# Appendix A. Saturation of pre-existing oxide traps under program–erase cycling

A floating-gate cell that is cycled between two threshold voltages sends electrons through its tunnel oxide twice per cycle, and traps in the oxide capture a fraction of them. The filled trap density follows from two relations: a capture law, which links it to the electron fluence, and the electrostatics of the cell, which links the fluence to the threshold window. The two are coupled, because trapped electrons themselves shift the threshold. We keep this coupling, bound its effect, and obtain the filling law as the limit of dilute traps.

## A.1 Premises and conventions

The elementary charge is $q>0$. Potentials are measured from the silicon bulk, and constant work-function differences are absorbed into the origin of the control-gate voltage $V_{cg}$. An oxide field is positive when it points from the floating gate toward the channel. The floating gate holds $M$ excess electrons, so its charge is $-qM$. The number of filled traps per unit area is $N$, so their charge per unit area is $-qN$. Both $M$ and $N$ are treated as continuous mean values.

**P1. Geometry.** The floating gate is a conductor. It couples to the control gate through a constant interpoly capacitance $C_{pp}$, and to the channel through a planar tunnel oxide of thickness $d$, area $A$ and permittivity $\varepsilon$, whose capacitance is $C_t=\varepsilon A/d$. These are total capacitances, and there are no others. The field in the oxide is one-dimensional.

**P2. Transport.** Programming moves electrons from the channel toward the floating gate, and erasing moves them from the floating gate toward the channel. Both currents are uniform over the same area $A$. No holes are injected, no current crosses the interpoly dielectric, and no charge moves between operations.

**P3. Traps.** Before cycling the oxide contains $N_0$ traps per unit area, all empty. They lie in a plane at distance $\xi d$ from the channel, with $0<\xi<1$. A trap is neutral when empty and can hold one electron. No traps are created, and a filled trap stays filled.

**P4. Capture.** Electrons reach the trap plane as mobile carriers in both operations. An empty trap exposed to $d\Phi$ incident electrons per unit area captures one with probability $s\,d\Phi$. The cross section $s$ is the same for both directions of flow and is independent of field and of trap occupation.

**P5. Fixed window.** The threshold voltage $V_T$ is the control-gate voltage at which the silicon surface has a fixed potential $\psi_T$ and the oxide next to it has a fixed field $E_T$. The cell starts at $V_T=V_L$. A cycle consists of a program operation that raises $V_T$ to $V_H=V_L+W$ and an erase operation that returns it to $V_L$. The pulses are adjusted so that both levels are reached in every cycle, and the window $W$ is therefore constant.

Three dimensionless combinations occur below:

$$
\kappa=\frac{C_{pp}}{C_{pp}+C_t},\qquad b=(1-\xi)\,\frac{C_{pp}}{C_t},\qquad \eta=sN_0 . \tag{A1}
$$

Here $\kappa$ is the gate coupling ratio, $b$ measures the additional weight of a trapped electron in the threshold voltage, and $\eta$ is the fraction of the tunnel area covered by the cross sections of all the traps.

**P6. Dilute traps.** The parameters satisfy $(1+b)\eta<1$. The dilute limit means $(1+b)\eta\to0$.

## A.2 Filling as a function of fluence

Let $J(t)\ge0$ be the magnitude of the electron current density arriving at the trap plane from either side. The fluence is the number of electrons per unit area that have arrived since cycling began:

$$
\Phi(t)=\frac1q\int_0^t J(t')\,dt' . \tag{A2}
$$

By P4 a trap responds to an electron in the same way whichever direction it travels. Program and erase currents therefore both enter (A2) with a positive sign, although they carry charge in opposite directions.

At a given moment there are $N_0-N$ empty traps per unit area. During a fluence increment $d\Phi$ each fills with probability $s\,d\Phi$. By P3 there is no emission and no generation, so this capture is the whole change of $N$:

$$
\frac{dN}{d\Phi}=s\,(N_0-N),\qquad N=0\ \text{ at }\ \Phi=0 . \tag{A3}
$$

Since $s$ and $N_0$ are constants, the variables separate:

$$
\int_0^N\frac{dN'}{N_0-N'}=\ln\frac{N_0}{N_0-N}=s\,\Phi .
$$

Solving for $N$ gives

$$
N=N_0\left(1-e^{-s\Phi}\right). \tag{A4}
$$

Time has dropped out. Two current waveforms with the same integral (A2) fill the same number of traps, whatever their heights and durations.

Differentiating (A4) gives the fraction of the incident electrons that is captured, $dN/d\Phi=\eta\,e^{-s\Phi}$. This fraction lies between zero and $\eta$. Over any interval of operation the increments of filled density and of fluence consequently obey

$$
0\le\Delta N\le\eta\,\Delta\Phi . \tag{A5}
$$

This inequality will bound the effect of the trapped charge on the fluence.

## A.3 Threshold voltage with charge on the gate and in the oxide

The trap plane divides the oxide into two layers, each free of charge and therefore with a uniform field. Call the field $E_1$ on the channel side and $E_2$ on the floating-gate side. With the sign convention of Section A.1, Gauss's law across a sheet of charge $-qN$ per unit area reads

$$
E_2=E_1+\frac{qN}{\varepsilon}. \tag{A6}
$$

The floating-gate potential is the silicon surface potential $\psi$ plus the voltage drops across the two layers, whose thicknesses are $\xi d$ and $(1-\xi)d$. Using (A6) and $d/\varepsilon=A/C_t$,

$$
V_{fg}=\psi+E_1\,\xi d+E_2\,(1-\xi)d=\psi+E_1d+(1-\xi)\frac{qNA}{C_t}. \tag{A7}
$$

The charge of the floating gate is the sum of the charges on its two faces. The face toward the channel carries $\varepsilon AE_2$, and the face toward the control gate carries $C_{pp}(V_{fg}-V_{cg})$. Hence

$$
-qM=\varepsilon AE_2+C_{pp}\,(V_{fg}-V_{cg}). \tag{A8}
$$

By (A6), $\varepsilon AE_2=C_tE_1d+qNA$. Solving (A8) for $V_{cg}$ and inserting (A7) gives

$$
V_{cg}=\psi+E_1d\left(1+\frac{C_t}{C_{pp}}\right)+\frac{qM}{C_{pp}}+qNA\left(\frac1{C_{pp}}+\frac{1-\xi}{C_t}\right).
$$

In the notation of (A1) this is

$$
V_{cg}=\psi+\frac{E_1d}{\kappa}+\frac{q}{C_{pp}}\left[M+(1+b)NA\right]. \tag{A9}
$$

At threshold, P5 sets $\psi=\psi_T$ and $E_1=E_T$. The first two terms then form a constant, $V_{T0}=\psi_T+E_Td/\kappa$, which is the threshold of the uncharged cell, and

$$
V_T=V_{T0}+\frac{q}{C_{pp}}\left[M+(1+b)NA\right]. \tag{A10}
$$

An electron on the floating gate raises the threshold by $q/C_{pp}$, and an electron in a trap raises it by $(1+b)\,q/C_{pp}$. The capacitance that converts floating-gate charge into threshold voltage is thus $C_{pp}$, and not the sum $C_{pp}+C_t$. The reason is visible in (A7): at threshold and at given $N$, the floating-gate potential is fixed, so any added gate charge must be balanced across the interpoly capacitor.

## A.4 Fluence of one operation

Define the fluence

$$
\varphi=\frac{C_{pp}W}{qA}. \tag{A11}
$$

By (A10), $C_{pp}W/q$ is the number of electrons that must be added to the floating gate to raise the threshold by $W$ at constant $N$. Division by the tunnel area turns this number into a fluence, so that the product $s\varphi$ is dimensionless. We now find how the fluence of each operation is related to $\varphi$ when $N$ changes during the operation.

**Programming.** During an increment $d\Phi$, a number $A\,d\Phi$ of electrons leaves the channel and arrives at the trap plane. Of these, $A\,dN$ are captured and the rest reach the floating gate, so $dM=A\,(d\Phi-dN)$. The differential of (A10) is then

$$
dV_T=\frac{qA}{C_{pp}}\left[d\Phi-dN+(1+b)\,dN\right]=\frac{qA}{C_{pp}}\left(d\Phi+b\,dN\right).
$$

The threshold rises monotonically with fluence. Integrating from $V_L$ to $V_H$ and multiplying by $C_{pp}/(qA)$ gives

$$
\varphi=\Delta\Phi_p+b\,\Delta N_p , \tag{A12}
$$

where the subscript $p$ marks the increments during that program operation.

**Erasing.** Every electron that arrives at the trap plane has now left the floating gate, whether or not it is captured afterwards. Therefore $dM=-A\,d\Phi$, and

$$
dV_T=-\frac{qA}{C_{pp}}\left[d\Phi-(1+b)\,dN\right].
$$

By (A5) and P6 the bracket is at least $[1-(1+b)\eta]\,d\Phi$, which is positive. The threshold thus falls monotonically and reaches $V_L$ after a finite fluence. Integrating from $V_H$ to $V_L$ gives

$$
\varphi=\Delta\Phi_e-(1+b)\,\Delta N_e , \tag{A13}
$$

with the subscript $e$ for the erase operation.

Capture therefore shortens programming, because a trapped electron raises the threshold more than one on the gate does. It lengthens erasing, because further electrons must be removed from the gate to offset the newly trapped charge. Inserting the two ends of (A5) into (A12) and (A13) bounds both effects:

$$
\frac{\varphi}{1+b\eta}\le\Delta\Phi_p\le\varphi,\qquad
\varphi\le\Delta\Phi_e\le\frac{\varphi}{1-(1+b)\eta}. \tag{A14}
$$

These limits contain neither the cycle number nor the current occupation of the traps, so they apply to every cycle.

## A.5 The filling law

The fluence $\Phi_n$ after $n$ complete cycles is the sum of $n$ program and $n$ erase contributions. Adding the inequalities (A14) gives

$$
\lambda_-\,2n\varphi\le\Phi_n\le\lambda_+\,2n\varphi , \tag{A15}
$$

with

$$
\lambda_-=1-\frac{b\eta}{2(1+b\eta)},\qquad
\lambda_+=1+\frac{(1+b)\eta}{2\left[1-(1+b)\eta\right]}. \tag{A16}
$$

In the dilute limit both factors tend to one. Each cycle then passes the fluence $2\varphi=2C_{pp}W/(qA)$, half of it in each direction, and $\Phi_n=2n\varphi$. Substitution into (A4) gives the filled density after $n$ cycles:

$$
\boxed{\,N_n=N_0\left[1-\exp\left(-\frac{2n\,s\,C_{pp}W}{qA}\right)\right]=N_0\left(1-e^{-n/n_c}\right)\,} \tag{A17}
$$

where the characteristic cycle number is

$$
n_c=\frac{1}{2s\varphi}=\frac{qA}{2s\,C_{pp}W}. \tag{A18}
$$

It remains to bound the error of (A17) at finite $\eta$. Write $g(u)=1-e^{-u}$ and $u=n/n_c$. The function $g$ is increasing, so (A4) and (A15) place the filled density $N(\Phi_n)$ between $N_0\,g(\lambda_-u)$ and $N_0\,g(\lambda_+u)$. The function is also concave with $g(0)=0$, so $g(u)/u$ decreases as $u$ grows. Since $0<\lambda_-\le1\le\lambda_+$, it follows that $g(\lambda_-u)\ge\lambda_-g(u)$ and $g(\lambda_+u)\le\lambda_+g(u)$. For $n\ge1$, therefore,

$$
\lambda_-\le\frac{N(\Phi_n)}{N_n}\le\lambda_+ .
$$

In (A16) the fraction in $\lambda_+$ has the larger numerator and the smaller denominator, so it covers the deviation in both directions:

$$
\left|\frac{N(\Phi_n)}{N_n}-1\right|\le\delta,\qquad
\delta=\frac{(1+b)\eta}{2\left[1-(1+b)\eta\right]}. \tag{A19}
$$

Under premises P1–P6, the law (A17) holds at every cycle number to within the relative error $\delta$. This bound does not grow with $n$.

## A.6 Consequences

The cycle-number dependences in this section are those of the dilute limit (A17).

### Approach to saturation

Subtracting successive values of (A17) gives the density filled in one further cycle:

$$
N_{n+1}-N_n=N_0\left(1-e^{-1/n_c}\right)e^{-n/n_c}. \tag{A20}
$$

The increments form a geometric sequence whose sum is $N_0$. Each cycle fills the same fraction of the traps that are still empty, and the filling saturates because that supply runs out.

For $n\ll n_c$, expansion of the exponential gives $N_n\simeq N_0\,n/n_c=2n\eta\varphi$. The initial slope contains $s$ and $N_0$ through their product $\eta$, so it does not determine them separately. Treating $n$ as continuous and inverting (A17), a fraction $f$ of the traps is filled at

$$
n_f=n_c\ln\frac{1}{1-f}. \tag{A21}
$$

Half of the traps are filled at $n_c\ln2$, and nine tenths at $n_c\ln10$.

### Dependence on window and geometry

The scale $n_c$ contains neither the trap density nor the trap position. It is inversely proportional to $W$, so halving the window doubles the number of cycles needed to reach any given filled fraction. From (A1), $C_{pp}/A=(\varepsilon/d)\,\kappa/(1-\kappa)$, and (A18) becomes

$$
n_c=\frac{q\,d\,(1-\kappa)}{2s\,\varepsilon\,\kappa\,W}. \tag{A22}
$$

At fixed oxide thickness, permittivity and coupling ratio, the area cancels. A smaller cell moves proportionally fewer electrons through a proportionally smaller oxide, and each trap sees the same fluence.

### Drift of the erase voltage

The window is fixed by P5, so the trapped charge shows itself in the voltages needed to maintain it. Subtracting (A10) from (A9) eliminates the stored charge:

$$
V_{cg}=V_T+\psi-\psi_T+\frac{d}{\kappa}\,(E_1-E_T). \tag{A23}
$$

We add one premise for this subsection and the next: each operation must end with a prescribed field at its emitting electrode and a prescribed silicon surface potential, both the same in every cycle.

In programming the emitter is the channel, so the prescribed field is $E_1$. With $V_T=V_H$, every term on the right of (A23) is fixed, and the final program voltage is independent of $N$.

In erasing the emitter is the floating gate, so the prescribed field is $E_2=-E_e$, with $E_e>0$. By (A6) this requires $E_1=-E_e-qN/\varepsilon$. With $V_T=V_L$ and surface potential $\psi_e$, the final erase voltage is

$$
V_E=V_L+\psi_e-\psi_T-\frac{d}{\kappa}\left(E_e+E_T+\frac{qN}{\varepsilon}\right). \tag{A24}
$$

It must be made more negative than for an oxide with empty traps by the amount $\Delta V=qNd/(\kappa\varepsilon)$, which is independent of the trap position $\xi$. Inserting (A17) and using $d/(\kappa\varepsilon)=A\,(1/C_{pp}+1/C_t)$,

$$
\Delta V(n)=\Delta V_\infty\left(1-e^{-n/n_c}\right),\qquad
\Delta V_\infty=qN_0A\left(\frac1{C_{pp}}+\frac1{C_t}\right). \tag{A25}
$$

Two values of this drift separate the cross section from the density. The ratio $r=\Delta V(2n)/\Delta V(n)$ equals $1+e^{-n/n_c}$, because $1-x^2=(1-x)(1+x)$ with $x=e^{-n/n_c}$. Hence $n_c=-n/\ln(r-1)$ and $\Delta V_\infty=\Delta V(n)/(2-r)$. For known geometry and window, (A18) then gives $s$ and (A25) gives $N_0$.

### Endurance limit

Let the erase voltage be allowed to drift by at most a margin $V_m$. If $V_m\ge\Delta V_\infty$, the drift (A25) stays below the margin at every finite $n$, and these traps set no limit on cycling. If $V_m<\Delta V_\infty$, the margin is used up when the filled fraction reaches $V_m/\Delta V_\infty$. By (A21) this happens at

$$
n^*=n_c\ln\frac{\Delta V_\infty}{\Delta V_\infty-V_m}. \tag{A26}
$$

## A.7 Numerical illustration

Consider a model of a wet-grown tunnel oxide with one species of water-related electron trap. We assume a cross section $s$ = 10⁻¹⁸ cm², a density $N_0$ = 2 × 10¹² cm⁻² and a trap plane at $\xi$ = 0.5. We also assume an oxide thickness of 10 nm, a relative permittivity of 4, a square tunnel area of side 200 nm, an interpoly capacitance of 0.25 fF and an erase margin $V_m$ = 1 V. The cell is cycled over a window $W$ = 5 V. The results below belong to this model.

The tunnel capacitance is $C_t$ = 0.142 fF, so that $\kappa$ = 0.638 and $b$ = 0.882. The traps cover a fraction $\eta$ = 2.00 × 10⁻⁶ of the tunnel area, which satisfies P6. The error bound (A19) is $\delta$ = 1.88 × 10⁻⁶, below the three-figure precision used here.

Each operation moves $C_{pp}W/q$ = 7800 electrons. The fluence per cycle is $2\varphi$ = 3.90 × 10¹³ cm⁻², to be compared with the fluence $1/s$ = 1.00 × 10¹⁸ cm⁻² that leaves a fraction $1/e$ of the traps empty. Their ratio gives, by (A18), $n_c$ = 2.56 × 10⁴ cycles. The saturated drift from (A25) is $\Delta V_\infty$ = 1.42 V. Equations (A17) and (A25) then give the following values.

| Cycles $n$ | Filled fraction $N_n/N_0$ | Filled density $N_n$ (cm⁻²) | Erase drift $\Delta V$ (V) |
|---|---|---|---|
| 1000 | 0.0383 | 7.65 × 10¹⁰ | 0.0542 |
| 10000 | 0.323 | 6.46 × 10¹¹ | 0.458 |
| 30000 | 0.690 | 1.38 × 10¹² | 0.978 |
| 100000 | 0.980 | 1.96 × 10¹² | 1.39 |

By (A21), half of the traps are filled after 1.78 × 10⁴ cycles and nine tenths after 5.90 × 10⁴ cycles. The saturated drift exceeds the assumed margin, so the model cell reaches its erase limit before the traps are exhausted. It does so at a filled fraction of 0.705, which by (A26) corresponds to $n^*$ = 3.13 × 10⁴ cycles.

The erase drift $\Delta V$ of (A25) is plotted against the cycle number for $W$ = 5 V and for half and twice that window, with the traps and the geometry held fixed. All three curves saturate at $\Delta V_\infty$ = 1.42 V and cross the margin $V_m$ = 1 V on the way. The window only shifts a curve along the logarithmic axis, so halving $W$ doubles the endurance $n^*$ but does not remove the limit.

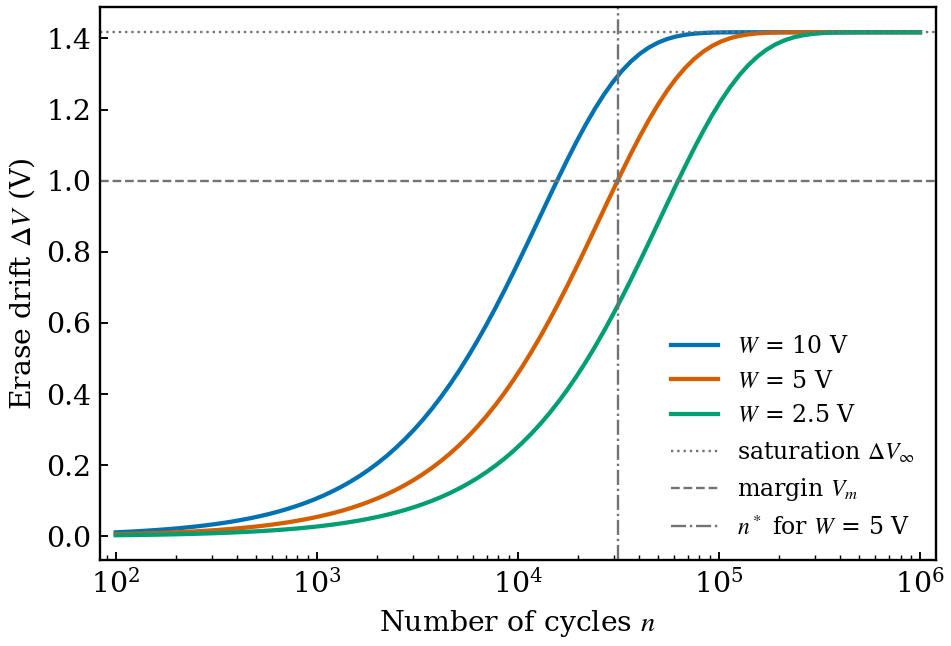

